# Additivity of ion energy modulation under multifrequency bias

## Statement

A singly charged positive ion of mass $M$ crosses a collisionless sheath of fixed thickness $s$. The sheath voltage is

$$V(t)=V_0+\sum_{k=1}^{N}V_k\cos(\omega_k t+\varphi_k),\qquad V_k>0,\quad \sum_k V_k<V_0 .$$

Let $\tau$ be the transit time at the steady voltage $V_0$, and let $e$ be the elementary charge. If the angular frequencies $\omega_k$ are rationally independent and all satisfy $\omega_k\tau\gg1$, the full width $W$ and the variance $\sigma^2$ of the ion energy at the wafer are

$$W=\sum_{k}W_k,\qquad \sigma^2=\frac18\sum_k W_k^2,\qquad W_k=\frac{8eV_k}{\omega_k\tau},\qquad \tau=3s\sqrt{\frac{M}{2eV_0}} .$$

Widths add linearly, and variances add. The order of the limits is part of the statement. The energy is expanded to first order in the $V_k$ at fixed $\omega_k\tau$, and its coefficients are then taken to leading order in $1/(\omega_k\tau)$. The variance is the one that belongs to this first-order energy.

## Premises and conventions

1. The coordinate $x$ runs from the sheath edge, $x=0$, to the wafer, $x=s$. The field $E$ is counted positive towards the wafer.
2. The field keeps the Child-law shape and follows the voltage at each instant:
$$E(x,t)=\frac{4V(t)}{3s}\left(\frac{x}{s}\right)^{1/3}.$$
Its integral over the sheath is $V(t)$.
3. Ions enter at $x=0$ at a constant rate and with zero velocity. An ion that enters at time $t_e$ leaves the edge at once: $x/(t-t_e)^3$ has a finite positive limit as $t\to t_e$ from above. This condition is needed because the field vanishes at the edge, where a particle at rest could also remain.
4. Ions do not collide in the sheath, and each ion that reaches $x=s$ is absorbed.
5. Rational independence means that $\sum_k n_k\omega_k=0$ with integers $n_k$ holds for $n_1=\dots=n_N=0$ and for no other choice. For two frequencies it means an irrational ratio.

The full width is the difference between the supremum and the infimum of the wall energy over all entry times. Averages are taken over entering ions, hence uniformly over $t_e$.

## Proof

### Step 1. Transit at the steady voltage

For $V(t)=V_0$, the potential drop between the edge and $x$ is $V_0(x/s)^{4/3}$. Energy conservation gives

$$v(x)=v_s\left(\frac{x}{s}\right)^{2/3},\qquad v_s=\sqrt{\frac{2eV_0}{M}} .$$

Integrating $dt=dx/v$ gives the elapsed time

$$t-t_e=\frac{3s}{v_s}\left(\frac{x}{s}\right)^{1/3}.$$

At $x=s$ this is $\tau=3s/v_s$, the transit time in the statement. The steady trajectory is therefore $x=s\,[(t-t_e)/\tau]^3$.

### Step 2. The modulated trajectory stays close to the steady one

Introduce

$$y=\frac{x}{s},\qquad u=\frac{t-t_e}{\tau},\qquad g(u)=\frac{V(t_e+\tau u)-V_0}{V_0},\qquad \varepsilon=\frac{1}{V_0}\sum_kV_k<1 .$$

Then $|g|\le\varepsilon$. Since $\tau^2=9s^2M/(2eV_0)$, Newton's law $M\ddot x=eE$ becomes

$$y''=6\,(1+g)\,y^{1/3}.$$

Two integrations from rest give

$$y(u)=6\int_0^u(u-w)\,[1+g(w)]\,y(w)^{1/3}\,dw .$$

The ion leaves the edge at once and the force is positive for $y>0$, so $y$ increases until arrival. Let $m$ be the smallest value of $y/u^3$ up to arrival, with the limit at $u=0$ included. By premise 3, $m>0$. Inserting $y\ge mu^3$ under the integral, and using $\int_0^u(u-w)w\,dw=u^3/6$, gives

$$y\ge(1-\varepsilon)\,m^{1/3}u^3 .$$

Hence $m\ge(1-\varepsilon)m^{1/3}$, that is, $m\ge(1-\varepsilon)^{3/2}$. The same argument for the largest value of $y/u^3$ gives the upper bound in

$$(1-\varepsilon)^{3/2}u^3\le y\le(1+\varepsilon)^{3/2}u^3 .$$

Use $q=y^{1/3}$, which runs from 0 to 1, as the label of position. The steady trajectory reaches the position $q$ at $u=q$. The modulated one reaches it at $u(q)$ with

$$\frac{q}{\sqrt{1+\varepsilon}}\le u(q)\le\frac{q}{\sqrt{1-\varepsilon}},\qquad |u(q)-q|\le\delta,\qquad \delta=\frac{1}{\sqrt{1-\varepsilon}}-1 .$$

The bound with $\delta$ covers both sides because $z^{-1/2}$ is convex. As $\varepsilon\to0$, $\delta$ is of first order in $\varepsilon$.

### Step 3. The wall energy to first order

The kinetic energy at the wafer is the work done by the field. With $dx=3sq^2\,dq$,

$$K=\int_0^s eE\,dx=4e\int_0^1q^3\,V\big(t_e+\tau u(q)\big)\,dq .$$

The steady part of $V$ contributes $eV_0$. In each oscillating part, replace $u(q)$ by $q$. With $\Omega_k=\omega_k\tau$ and $|\cos a-\cos b|\le|a-b|$, the error of this replacement is at most

$$\sum_k eV_k\,\Omega_k\,\delta ,$$

which is of second order in the voltages at fixed $\Omega_k$, uniformly in $t_e$. To first order, therefore,

$$K=eV_0+\sum_k\Delta_k,\qquad \Delta_k=4eV_k\int_0^1q^3\cos(\omega_kt_e+\varphi_k+\Omega_kq)\,dq .$$

The tones contribute independently because the work is linear in the voltage once the steady trajectory has been inserted.

The perturbed trajectory gives the same energy. Write $y=u^3+\eta$ and keep first-order terms:

$$\eta''=\frac{2\eta}{u^2}+6ug .$$

The solution with $\eta/u^3$ bounded at $u=0$ is

$$\eta=2u^2\int_0^ug\,dw-\frac2u\int_0^uw^3g\,dw .$$

The arrival time shifts to $u=1-\eta(1)/3$, so the arrival velocity is $y'=3+\eta'(1)-2\eta(1)$. Since $K=eV_0(y'/3)^2$,

$$\frac{K}{eV_0}-1=\frac23\,[\eta'(1)-2\eta(1)]=4\int_0^1w^3g(w)\,dw ,$$

in agreement with the sum of the $\Delta_k$.

### Step 4. Amplitude of one tone

Define

$$J(\Omega)=\int_0^1q^3e^{i\Omega q}\,dq .$$

Then

$$\Delta_k=A_k\cos(\omega_kt_e+\varphi_k+\arg J(\Omega_k)),\qquad A_k=4eV_k\,|J(\Omega_k)| .$$

Repeated integration by parts gives

$$J(\Omega)=\frac{e^{i\Omega}}{i\Omega}\left[1-\frac{3}{i\Omega}+\frac{6}{(i\Omega)^2}-\frac{6}{(i\Omega)^3}\left(1-e^{-i\Omega}\right)\right].$$

The bracket has the real part $1-6/\Omega^2+O(\Omega^{-3})$ and the imaginary part $3/\Omega+O(\Omega^{-3})$. Its squared modulus is $1-3/\Omega^2+O(\Omega^{-3})$, so

$$|J(\Omega)|=\frac1\Omega\left[1-\frac{3}{2\Omega^2}+O(\Omega^{-3})\right].$$

The leading amplitude and the leading form of the modulation are

$$A_k=\frac{4eV_k}{\omega_k\tau},\qquad \Delta_k=A_k\sin\big(\omega_k(t_e+\tau)+\varphi_k\big).$$

A single tone swings the energy from $-A_k$ to $+A_k$ about $eV_0$. Its width is $W_k=2A_k=8eV_k/(\omega_k\tau)$.

### Step 5. The widths add

The bound $|\sum_k\Delta_k|\le\sum_kA_k$ gives $W\le2\sum_kA_k$. For rationally independent frequencies, Kronecker's theorem states that the phases $\omega_kt_e$, taken modulo $2\pi$, come arbitrarily close to any chosen set of $N$ values as $t_e$ varies. Entry times therefore exist at which all cosines are as close to $+1$ as desired, and others at which all are as close to $-1$ as desired. The supremum is $+\sum_kA_k$ and the infimum is $-\sum_kA_k$, so

$$W=2\sum_kA_k=\sum_k\frac{8eV_k}{\omega_k\tau} .$$

### Step 6. The variances add

The average of each $\Delta_k$ over $t_e$ is zero, so the mean energy is $eV_0$ to first order. The average of $\Delta_k^2$ is $A_k^2/2$. For $j\ne k$, the product $\Delta_j\Delta_k$ is a sum of two cosines with the frequencies $\omega_j+\omega_k$ and $\omega_j-\omega_k$. Neither frequency is zero, so both cosines average to zero. Hence

$$\sigma^2=\sum_k\frac{A_k^2}{2}=\frac18\sum_kW_k^2=\frac18\sum_k\left(\frac{8eV_k}{\omega_k\tau}\right)^2 .\qquad\blacksquare$$

## Consequences

### Reading the amplitude at the wall

The field amplitude of tone $k$ at the wafer is $E_k=4V_k/(3s)$, and the ion arrives with the speed $v_s=3s/\tau$. The leading amplitude is therefore

$$A_k=\frac{eE_kv_s}{\omega_k} .$$

This is the oscillating power delivered at the wall, divided by the angular frequency. It is the endpoint term at $q=1$ in Step 4.

### Width against standard deviation

For $N$ tones of equal width $w$, the total width is $Nw$ and the standard deviation is $w\sqrt{N/8}$. Their ratio is $\sqrt{8N}$. Adding equal tones thus raises the full width faster than the standard deviation.

### Rationally related frequencies

Step 6 uses distinct frequencies and no more, so the variance formula also holds when frequency ratios are rational. Step 5 needs more. For $\Delta=A(\cos\theta+\cos2\theta)$, the ratio $\Delta/A$ has its maximum $1+1$ at $\theta=0$ and its minimum $-9/8$ at $\cos\theta=-1/4$. The width is $W=A\,(1+1+9/8)$. This is less than the sum of the two single-tone widths, each of which is twice $A$, while the variance is still $A^2$.

For two frequencies with $\omega_1:\omega_2=p:r$, where $p$ and $r$ are coprime positive integers, the loss of width has a bound. Consider the entry times at which the first cosine equals $+1$. From one such time to the next, the phase of the second cosine advances by $2\pi r/p$. Because $p$ and $r$ are coprime, these phases form $p$ equally spaced points on the circle. One of them lies within $\pi/p$ of the maximum of the second cosine. The same argument applies to the minimum, so

$$2A_1+2A_2\cos\frac{\pi}{p}\;\le\;W\;\le\;2A_1+2A_2 .$$

### Edge of the two-tone distribution

For two rationally independent frequencies, Weyl's theorem makes the pair of phases uniform on the square of side $2\pi$. Let $\theta_1$ and $\theta_2$ be the phases measured from the two maxima. Energies within a small distance $d$ of the upper end satisfy, to leading order in $d$,

$$\frac{A_1\theta_1^2}{2}+\frac{A_2\theta_2^2}{2}<d .$$

This is an ellipse of area $2\pi d/\sqrt{A_1A_2}$. Division by $4\pi^2$ and by $d$ gives the energy density at the edge,

$$f_{\rm edge}=\frac{1}{2\pi\sqrt{A_1A_2}}=\frac{1}{\pi\sqrt{W_1W_2}} .$$

The lower edge has the same density by symmetry. The first-order distribution of two tones therefore ends in finite steps.

### Transit time at a given ion current

Let the steady sheath contain no electrons and carry the ion current density $j$. Gauss's law then reads $\varepsilon_0\,dE/dx=j/v$. With the steady field and velocity of Step 1, it gives

$$j=\frac{4\varepsilon_0V_0v_s}{9s^2},\qquad \tau=2\left[\frac{\varepsilon_0}{j}\sqrt{\frac{MV_0}{2e}}\right]^{1/2}.$$

At fixed $j$, $V_0$ and $V_k$, each width $W_k$ scales as $M^{-1/4}$.

## Numerical illustration: SF₅⁺ in a deep silicon etcher

Take SF₅⁺ with $M$ = 127.05 amu, arriving at a silicon wafer biased at 13.56 MHz and 100 MHz. The model sheath has an assumed steady voltage $V_0$ = 400 V, an assumed ion current density $j$ = 10 A/m², and assumed sheath-voltage amplitudes $V_1$ = 20 V and $V_2$ = 20 V. The results belong to this model.

The impact speed at the steady voltage is $v_s$ = 24.6 km/s. The relation between $j$ and $s$ gives $s$ = 1.97 mm, and the transit time is $\tau$ = 240 ns. The ion spends 3.25 periods of the lower frequency in the sheath.

| Tone | Frequency (MHz) | $V_k$ (V) | $\omega_k\tau$ | $W_k$ (eV) |
|---|---|---|---|---|
| 1 | 13.56 | 20 | 20.4 | 7.83 |
| 2 | 100 | 20 | 151 | 1.06 |

Since the two voltage amplitudes are equal, the widths stand in the inverse ratio of the frequencies, $W_1/W_2$ = 7.37.

The nominal frequencies have the rational ratio 339:2500. Every prime factor of the second integer is two or five, and the first integer is divisible by neither, so the two are coprime. The variance formula applies unchanged. With the leading-order amplitudes, the rational frequency ratio lowers the full width below $W_1+W_2$ by at most $W_2[1-\cos(\pi/p)]$ = 0.0456 meV.

The sum of the widths is

$$W=W_1+W_2$$

= 8.895 eV, centred on the mean energy of 400 eV. With the full $|J(\Omega_k)|$ in place of $1/\Omega_k$, the sum becomes 8.873 eV, a change of less than one percent. The standard deviation is

$$\sigma=\sqrt{\frac{W_1^2+W_2^2}{8}}$$

= 2.79 eV.

The leading-order width $8eV_k/(\omega_k\tau)$ of a single tone is compared with the full first-order width $8eV_k|J(\omega_k\tau)|$ as the tone frequency varies, with $V_k$ = 20 V and $\tau$ = 240 ns held fixed. The two curves nearly coincide at both bias frequencies. Towards low frequency they separate: the full width levels off, while the leading-order form keeps rising.

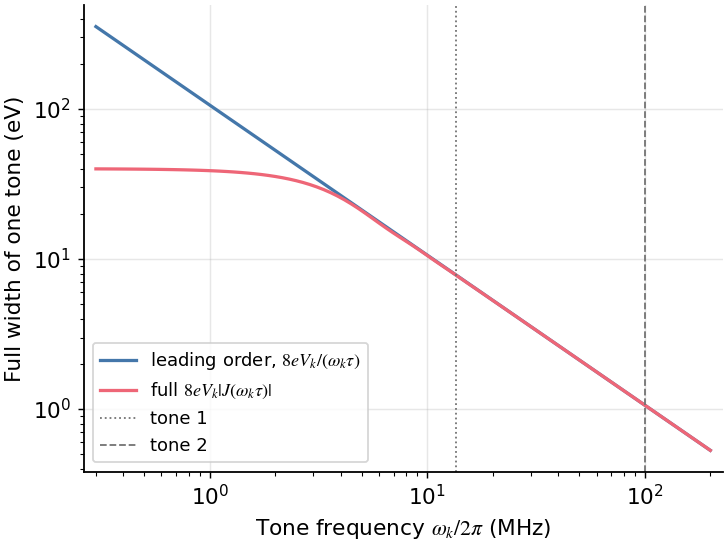

